How much F₂ can remain over the wet flame gas when NF₃ is burnt?

Question

I send the exhaust of an NF₃ chamber clean through a lean methane flame and hold the burnt gas at 1300 K. The fluorine should leave as HF, but HF and leftover oxygen can react back:

2 HF + ½ O₂ ⇌ H₂O + F₂

How much F₂ does equilibrium leave? Does extra steam push it down, even though it also dilutes the gas? And what changes if the methane flow is too small to supply one hydrogen atom per fluorine atom?

Answer

With hydrogen to spare, the residual F₂ follows from one equilibrium constant and the burnt-gas composition, and steam lowers it. With too little hydrogen, an atom count sets a floor under the fluorine outside HF, and no temperature removes that floor. The seven problems below build this up and end with your flame.

Conventions: all gases are ideal. p(X) is the partial pressure of X divided by the standard pressure p° = 1 bar, so it is a pure number. P is the total pressure in the same unit. Amounts n(X) are in moles per mole of NF₃ fed. R is the gas constant and T the temperature.

PROBLEM 1. The equilibrium law

At fixed T and P, find the equilibrium condition for 2 HF + ½ O₂ ⇌ H₂O + F₂ in a gas that also holds inert species. Solve it for p(F₂).

Solution. Equilibrium is the minimum of the Gibbs energy G = Σ n(X) μ(X), with

μ(X) = μ°(X) + RT ln p(X), p(X) = n(X) P/N, N = Σ n(X).

Let the reaction advance by dξ. The amounts change by −2dξ for HF, −½dξ for O₂, and +dξ for H₂O and F₂. The logarithms change too, but their contribution cancels over the whole gas, inert species included:

Σ n(X) d ln p(X) = Σ dn(X) − N (dN/N) = 0.

What remains is

dG/dξ = μ(H₂O) + μ(F₂) − 2 μ(HF) − ½ μ(O₂)
= ΔG° + RT ln [ p(H₂O) p(F₂) / ( p(HF)² p(O₂)^½ ) ].

Setting this to zero and defining K = exp(−ΔG°/RT) gives

p(F₂) = K p(HF)² p(O₂)^½ / p(H₂O). (1)

For numbers I use a model gas with an assumed reaction enthalpy ΔH° = 300 kJ/mol and an assumed reaction entropy ΔS° = −60 J/(mol K), both taken as independent of temperature. Then

K = exp(−ΔH°/RT + ΔS°/R) = 6.49 × 10⁻¹⁶ at 1300 K.

Every number below that contains K belongs to this model.

PROBLEM 2. Fluorine atoms

F₂ also splits: F₂ ⇌ 2 F. Find p(F) from p(F₂), and the condition under which atoms outnumber molecules.

Solution. The argument of Problem 1, applied to this reaction, gives K_d = p(F)²/p(F₂), so

p(F) = √( K_d p(F₂) ). (2)

Dividing by p(F₂) gives p(F)/p(F₂) = √( K_d/p(F₂) ). Atoms outnumber molecules when p(F₂) < K_d.

The model takes an assumed dissociation enthalpy of 160 kJ/mol and an assumed dissociation entropy of 120 J/(mol K), again independent of temperature. At 1300 K this gives K_d = 0.691. A trace of F₂ far below this pressure is therefore accompanied by a larger amount of F, and a count of unbound fluorine has to include both.

PROBLEM 3. What the flame makes of the feed

Per mole of NF₃, the flame receives m mol CH₄, a mol O₂ and b mol N₂. Assume that the burnt gas consists of HF, H₂O, O₂, CO₂ and N₂, apart from traces of F₂ and F. Find its composition and the conditions for a wet, lean gas.

Solution. Five elements fix five amounts.

Fluorine: n(HF) = 3.
Hydrogen: n(HF) + 2 n(H₂O) = 4m, so n(H₂O) = 2m − 3/2.
Carbon: n(CO₂) = m.
Nitrogen: 2 n(N₂) = 1 + 2b, so n(N₂) = b + ½.
Oxygen: n(H₂O) + 2 n(O₂) + 2 n(CO₂) = 2a, so n(O₂) = a − 2m + 3/4.

The sum is

N₀ = a + b + m + 11/4.

Steam is left over if m > 3/4, which says that the feed holds more H atoms than F atoms. Oxygen is left over if a > 2m − 3/4. These two inequalities define "wet" and "lean" here.

The steam in equation (1) is what remains after HF has taken its hydrogen. Using the full 2m mol of steam that the methane would give without NF₃ would make p(F₂) too small.

PROBLEM 4. Residual F₂ from the feed

Express p(F₂) through m, a, b and P. Then write the balances that include the fluorine released as F₂ and F, so that the trace assumption can be checked.

Solution. Insert p(X) = n(X) P/N₀ into (1). The powers of P/N₀ add up to 2 + ½ − 1 = 3/2:

p(F₂) = K · 3² · (P/N₀)^(3/2) (a − 2m + 3/4)^½ / (2m − 3/2). (3)

The mole fraction p(F₂)/P therefore grows as P^½ at fixed feed and temperature.

Now let u mol F₂ and w mol F be present. Each F₂ uses two HF and half an O₂ and releases one H₂O. Each F uses one HF and a quarter of an O₂ and releases half an H₂O. Hence

n(HF) = 3 − 2u − w
n(H₂O) = 2m − 3/2 + u + w/2
n(O₂) = a − 2m + 3/4 − u/2 − w/4
N = N₀ − u/2 + w/4.

With u = p(F₂) N/P and w = p(F) N/P, the last line gives

N = N₀ / [ 1 + p(F₂)/(2P) − p(F)/(4P) ].

Together with (1) and (2) this is a closed system for p(F₂). Equation (3) is its limit when u and w are small against the amounts of HF, H₂O and O₂. Problem 7 solves the full system for your flame and compares.

PROBLEM 5. Does steam help although it dilutes?

Add r mol of steam to the wet, lean burnt gas at fixed T and P. Find how p(F₂), the amount of F₂ and the amount of F respond. Then do the same for p(F₂) when methane is added instead.

Solution. Write S = n(H₂O) + r for the steam and N = N₀ + r for the total. HF and O₂ keep their amounts to trace order, so (1) gives

p(F₂) ∝ 1/( S N^(3/2) ),
d ln p(F₂)/dr = −1/S − 3/(2N) < 0.

The first term is the chemical effect of steam and the second is dilution. Dilution by itself is no removal, so look at the amount u = p(F₂) N/P as well:

d ln u/dr = −1/S − 1/(2N) < 0.

The amount of F₂ falls too. For the atoms, (2) gives p(F) ∝ S^(−½) N^(−3/4), and the amount w = p(F) N/P obeys

d ln w/dr = −1/(2S) + 1/(4N).

Here dilution works the other way, because splitting raises the number of particles. Since S < N, the first term still wins and w falls. Steam therefore lowers both forms of unbound fluorine, in pressure and in amount.

For methane at fixed a, b, T and P, differentiate the logarithm of (3):

d ln p(F₂)/dm = −2/(2m − 3/2) − 1/(a − 2m + 3/4) − 3/(2N₀) < 0.

The three terms are the added steam, the consumed oxygen and the dilution. All of them lower p(F₂) as long as the gas stays wet and lean.

PROBLEM 6. Too little hydrogen

Let m < 3/4. Show that fluorine must remain outside HF. Then find how it divides between F and F₂ if these are its forms, if the carbon is all CO₂, and if a > m.

Solution. One HF holds one H atom, so n(HF) cannot exceed the 4m hydrogen atoms in the feed. The fluorine outside HF is then

3 − n(HF) ≥ 3 − 4m = D > 0. (4)

This uses conservation of atoms alone. It holds at any temperature, with or without equilibrium, and whatever molecules carry the rest of the fluorine.

For the division, take steam as a trace, to be checked in Problem 7. The gas then holds 4m HF, (a − m) O₂, m CO₂ and (b + ½) N₂, together

B = a + b + ½ + 4m,

plus w mol F and (D − w)/2 mol F₂. The total is N = B + (D + w)/2. Equation (2), squared, reads

(wP/N)² = K_d (D − w) P/(2N).

Multiply by 4N²/P², insert N and write κ = K_d/P:

4w² = κ (D − w)(2B + D + w),
(4 + κ) w² + 2κB w − κD(2B + D) = 0.

The left side is negative at w = 0 and equals 4D² at w = D, so a root lies between them. The product of the two roots is negative, so there is one positive root:

w = { −κB + √[ κ²B² + (4 + κ) κD(2B + D) ] } / (4 + κ). (5)

On cooling, K_d tends to zero because the dissociation enthalpy is positive. Then w tends to zero, and the amount of F₂ tends to D/2. Cooling turns the atoms into F₂ and leaves their fluorine in the gas.

Equation (1) still applies, but its role is reversed. F₂ is now set by the atom count, and the equation gives the trace of steam:

p(H₂O) = K p(HF)² p(O₂)^½ / p(F₂). (6)

PROBLEM 7. Your NF₃ flame at 1300 K

Per mole of NF₃, take 20 mol N₂ purge, 75 mol of an O₂/N₂ mixture with O₂ fraction 0.21, and 5 mol CH₄, at P = 1. Find the residual F₂ and F, and the effect of doubling the steam. Then cut the methane to 0.5 mol, let an external heater hold 1300 K, and cool the gas to 500 K at the same pressure and at equilibrium.

Solution, wet case. The feed gives a = 15.8 and b = 79.2. Problem 3 then gives, per mole of NF₃:

HF: 3 mol, p(HF) = 0.0292
H₂O: 8.50 mol, p(H₂O) = 0.0827
O₂: 6.50 mol, p(O₂) = 0.0633
Total: 102.75 mol

The gas is wet and lean. Equations (3) and (2) give

p(F₂) = 1.68 × 10⁻¹⁸
p(F) = 1.08 × 10⁻⁹.

The F₂ pressure corresponds to a mean number density p(F₂) p°/(k_B T) = 9.37 cm⁻³, with k_B the Boltzmann constant. Atoms outnumber molecules, as Problem 2 requires for p(F₂) < K_d. Relative to the fluorine in HF, the unbound fluorine is

[ 2 p(F₂) + p(F) ]/p(HF) = 3.69 × 10⁻⁸.

Solving the full balances of Problem 4 numerically changes p(F₂) by less than one part in a million, so the trace assumption holds here.

Now add as much steam as the gas already holds, at the same temperature and pressure. S doubles and N grows from 102.75 to 111.25 mol. By Problem 5, p(F₂) is multiplied by

½ [ N₀/(N₀ + n(H₂O)) ]^(3/2) = 0.444,

and p(F) by the square root of this, 0.666.

Solution, hydrogen-deficient case. With 0.5 mol CH₄, the feed has 2 mol of H atoms for 3 mol of F atoms. By (4), at least D = 1 mol of fluorine atoms per mole of NF₃ stays outside HF. If F and F₂ carry it, equation (5) gives:

At 1300 K: share of this fluorine present as F atoms = 0.972, p(F₂) = 1.41 × 10⁻⁴
At 500 K: share present as F atoms = 4.19 × 10⁻⁵, p(F₂) = 0.00510

At 1300 K most of the leftover fluorine is atomic. After cooling most of it is F₂, and p(F₂) has risen. Equation (6) gives p(H₂O) = 7.46 × 10⁻¹⁶ at 1300 K. At both temperatures the steam is less than a millionth of the F₂, which confirms that it is a trace.

The wet gas responds to cooling in the opposite way. At fixed composition its p(F₂) is proportional to K, and K falls by the factor 5.17 × 10⁻²⁰ between 1300 K and 500 K in this model.

Cooling from 1300 K to 500 K lowers p(F₂) in the wet gas by a factor of 1.93 × 10¹⁹, but raises it in the hydrogen-deficient gas by a factor of 36. The curves show the equilibrium p(F₂) against temperature for 5 and 0.5 mol CH₄ per mole of NF₃, with the purge at 20 mol N₂, the O₂/N₂ mixture at 75 mol and P = 1 held fixed. The logarithmic axis spans so many decades that the rise in the hydrogen-deficient gas looks small.

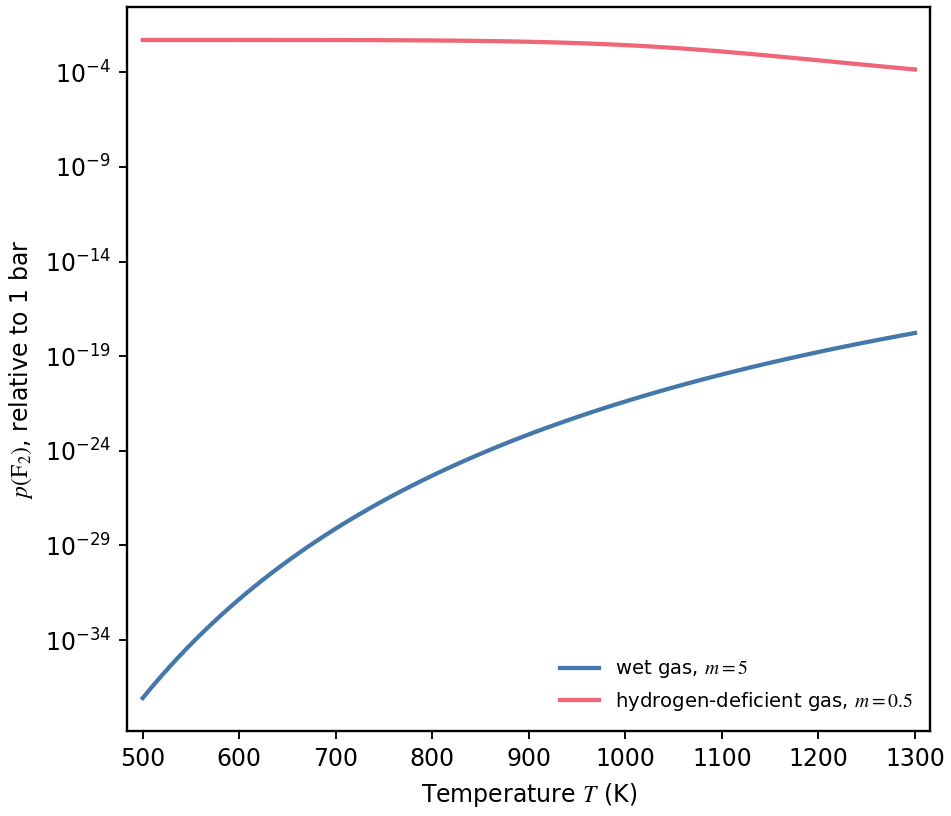

So the answer for your flame, in the model, is p(F₂) = 1.68 × 10⁻¹⁸ with 5 mol CH₄ per mole of NF₃. With 0.5 mol CH₄ the cooled gas carries p(F₂) = 0.00510. The hydrogen balance separates the two cases: 4 CH₄ must exceed 3 NF₃ in moles before equation (3) applies. Below that line, the cure is more hydrogen, since cooling cannot remove the fluorine counted by D.